Alfvén waves in a compensated conductor: the two-pocket model

In a strong magnetic field the leading Hall currents cancel in a conductor with equal numbers of electrons and holes. The inertia of the carriers then sets their response to a transverse field whose frequency lies well above the collision rate and well below the cyclotron frequencies. This page derives the resulting Alfvén wave, solves the smallest model that has it, and follows the wave into a helicon when donors upset the balance.

1. Premises and conventions

We use SI units, with e > 0. Each carrier pocket s is an isotropic parabolic band with density n_s, mass m_s and charge q_s = ±e. It is treated as a classical fluid without pressure, so its response is local. All pockets share one relaxation time τ. The lattice is nonmagnetic and has a dielectric constant ε_L.

A static field B > 0 points along z. A weak transverse wave travels along it and varies as exp(ikz − iωt), with ω > 0. We write

ω_cs = eB/m_s,   ω_ps² = n_s e²/(ε₀m_s),   w = ω + i/τ.

The linearised equation of motion, with E, v_s and B as vectors, is

m_s (dv_s/dt + v_s/τ) = q_s (E + v_s × B).   (1)

Take the circular components E_± = E_x ± iE_y, and likewise for v. The + wave rotates in the same sense as the holes, and the − wave in the same sense as the electrons. Since (v × B)_± = ∓iBv_±, equation (1) gives v_± = iq_s E_±/(m_s w ∓ q_s B). Summing the currents n_s q_s v_± gives the conductivity σ_±, and ε_± = ε_L + iσ_±/(ε₀ω) becomes

ε_± = ε_L − Σ n_s e²/[ε₀ω (m_s w ∓ q_s B)].   (2)

Maxwell's equations then require c²k² = ω²ε_±.

2. The general statement

Let |w| be much smaller than every ω_cs. Expanding (2) for any number of pockets gives

ε_± = ε_L ± (Σ n_s q_s)/(ε₀Bω) + (w/ω) ρ/(ε₀B²) ± (w²/ω)(Σ n_s m_s²/q_s)/(ε₀B³) + …,   (3)

where ρ = Σ n_s m_s is the mass density of the carriers.

The second term is the Hall term. It comes from the drift E × B/B², which is the same for all carriers, so it is proportional to Δn = n_e − n_h, the total electron density minus the total hole density. The third term is inertial. The ratio of the fourth term to the third is at most |w| divided by the smallest ω_cs, and we drop it in this section.

For Δn = 0 the Hall term vanishes. If also 1/τ ≪ ω, both polarisations see the same constant,

ε = ε_L + ε_A,   ε_A = Σ ω_ps²/ω_cs² = ρ/(ε₀B²).

The dispersion is therefore linear, with speed c/√(ε_L + ε_A). For ε_L ≪ ε_A this is the Alfvén wave,

ω = k v_A,   v_A = B/√(μ₀ρ).   (4)

Now let Δn > 0, still dropping ε_L. Equation (3) becomes

ε_± = ε_A (ω ∓ ω_x + i/τ)/ω,   ω_x = Δn eB/ρ.   (5)

Without collisions the two branches are

ω_± = √(k²v_A² + ω_x²/4) ± ω_x/2.   (6)

Below ω_x the constant ε_+ is negative, so the + wave is evanescent. The − wave propagates, and for k v_A ≪ ω_x it is a helicon:

ω_− = k²v_A²/ω_x = k²B/(μ₀ Δn e).   (7)

The masses have dropped out of (7). For Δn < 0 the two polarisations exchange roles in (5) to (7), with |Δn| in place of Δn. The Alfvén wave thus needs ω well above both 1/τ and ω_x, and well below every ω_cs.

3. The smallest model, in closed form

A single pocket has Σ n_s q_s ≠ 0 and cannot be compensated. The smallest model therefore has two: one electron pocket (n_e, m_e) and one hole pocket (n_h, m_h). Putting the two terms of (2) over a common denominator gives, with no expansion,

ε_± = ε_L + (ρ′w ∓ Δn eB)/[ε₀B²ω (1 ± w/ω_ce)(1 ∓ w/ω_ch)].   (8)

Here ρ′ = n_e m_h + n_h m_e pairs each density with the mass of the other pocket. It differs from ρ by ρ′ − ρ = Δn (m_h − m_e).

Set ε_L = 0 and 1/τ = 0, and define

K = kB/√(μ₀ρ′),   ω₀ = Δn eB/ρ′.

The wave equation becomes

ω² ∓ ω₀ω = K² (1 ± ω/ω_ce)(1 ∓ ω/ω_ch).

This is the quadratic aω² ∓ bω − K² = 0, with

a = 1 + K²/(ω_ce ω_ch),   b = ω₀ − K²(m_h − m_e)/(eB).

The product of its roots is negative, so each polarisation has one positive frequency:

ω_± = [√(b² + 4aK²) ± b]/(2a).   (9)

Compensated case. For n_e = n_h = n we have ω₀ = 0 and ρ′ = ρ = n(m_e + m_h). Then K = k v_A, and (9) expands to

ω_± = k v_A [1 ∓ k v_A (m_h − m_e)/(2eB) + …],   v_A = B/√(μ₀n(m_e + m_h)).

Both branches start with the slope given by (4). If the masses are also equal, b vanishes at every k and the two polarisations are degenerate throughout.

Unbalanced case. For Δn > 0 and k → 0, equation (9) gives ω_− → K²/ω₀. The factor ρ′ cancels in this ratio, which leaves the helicon (7). The other branch ends at the cutoff ω_+ → ω₀ = ω_x ρ/ρ′. With the mean density n = (n_e + n_h)/2, both ω₀ and ω_x equal

Δn eB/[n(m_e + m_h)]

to first order in Δn/n.

Crossing of the branches. The splitting is ω_+ − ω_− = b/a in the model, whereas (6) gives the constant ω_x. For Δn > 0 and m_h > m_e, b changes sign at K² = ω₀eB/(m_h − m_e), and the branches cross there. 

4. Numbers for a donor-doped semimetal

The setting is a semimetal with a few donors, as a model for Te-doped Bi. We assume that each donor supplies one electron, so that charge neutrality makes Δn equal to the donor density. All the following parameters are assumed, and the results belong to the model rather than to Bi:

mean density n = 3 × 10¹⁷ cm⁻³
donor density Δn = 3 × 10¹⁵ cm⁻³, so Δn/n = 1.0%
masses m_e = 0.02 m₀ and m_h = 0.08 m₀, where m₀ is the free-electron mass
lattice constant of permittivity ε_L = 100
relaxation time τ = 1 ns

At B = 1 T they give v_A = 5.40 × 10⁶ m/s and ε_A = 3080, so ε_L/ε_A = 0.0325. The frequency scales, in ascending order, are

1/(2πτ) = 0.159 GHz
ω₀/2π = 2.791 GHz
ω_x/2π = 2.808 GHz
ω_ch/2π = 349.9 GHz
ω_ce/2π = 1400 GHz

The table compares the closed form (9) with the general result (6), both without ε_L and collisions. Frequencies f = ω/2π are in GHz.

k (mm⁻¹) | k v_A/2π | f_− from (9) | f_− from (6) | f_+ from (9) | f_+ from (6)
0.5 | 0.4301 | 0.06440 | 0.06440 | 2.855 | 2.872
3 | 2.580 | 1.535 | 1.534 | 4.312 | 4.341
10 | 8.601 | 7.359 | 7.311 | 9.992 | 10.12
30 | 25.80 | 25.03 | 24.44 | 26.40 | 27.25
100 | 86.01 | 91.75 | 84.62 | 78.97 | 87.43

In the first three rows the largest relative difference between (6) and (9) is 1.3%. The first row is in the helicon range: f_− is close to the value 0.0659 GHz from (7), and f_+ is close to the cutoff. The fourth row is in the Alfvén range, where the larger of the two deviations of (9) from k v_A/2π is 3.0%. The branches cross at k = 42.1 mm⁻¹, so in the last row (9) puts f_− above f_+, opposite to the order in (6).

The two branches close in on the Alfvén speed from opposite sides, cross at k = 42.1 mm⁻¹ and then part again in reverse order, as ω ceases to be small compared with the cyclotron frequencies. The figure shows their phase velocities ω_±/k from (9) at B = 1 T and Δn/n = 1.0%, without ε_L and collisions. Towards small k the − wave slows down as it turns into the helicon, while the phase velocity of the + wave grows because its frequency approaches the cutoff ω₀.

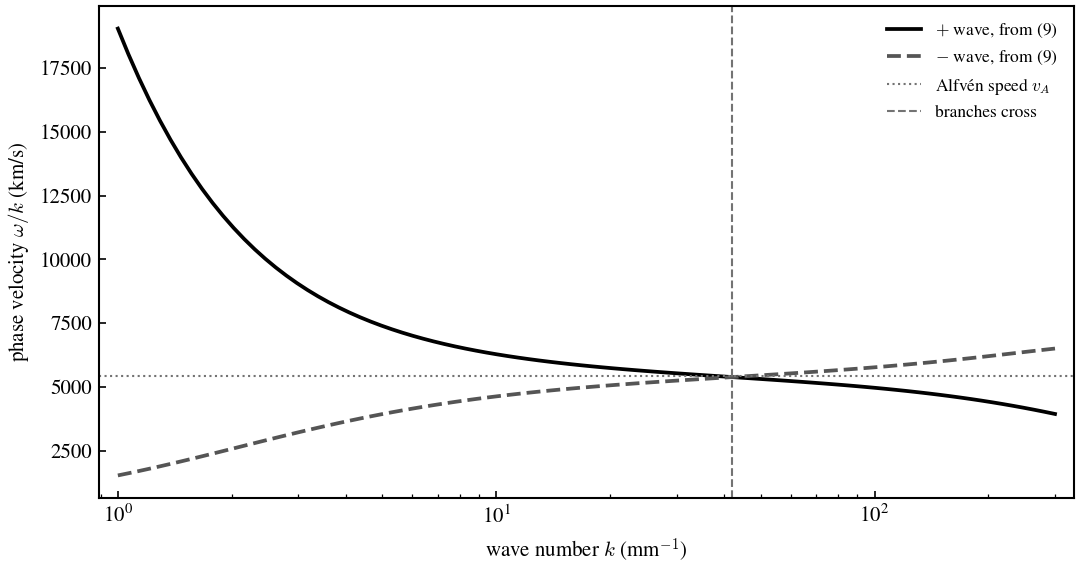

To measure the effect of the lattice, we solve c²k² = ω²ε_± with (2), keeping ε_L and omitting collisions. At k = 10 mm⁻¹ this lowers f_− by 1.4% and f_+ by 1.8% relative to (9).

5. Damping

At real ω, equation (5) gives k = √[ω(ω + ω_x + i/τ)]/v_A for the − wave. For (ω + ω_x)τ ≫ 1 it follows that

Im k/Re k = 1/[2(ω + ω_x)τ].   (10)

At compensation this is 1/(2ωτ), so a weakly damped Alfvén wave needs ωτ ≫ 1. In the helicon range it tends to 1/(2ω_xτ), and the condition becomes ω_xτ ≫ 1.

The model has ω_xτ = 17.6. At f = 0.05 GHz, where ωτ = 0.314, equation (10) gives Im k/Re k = 0.028, and the full expression (2), including ε_L, gives 0.028. The helicon of the doped model is therefore weakly damped at this frequency even though ωτ < 1.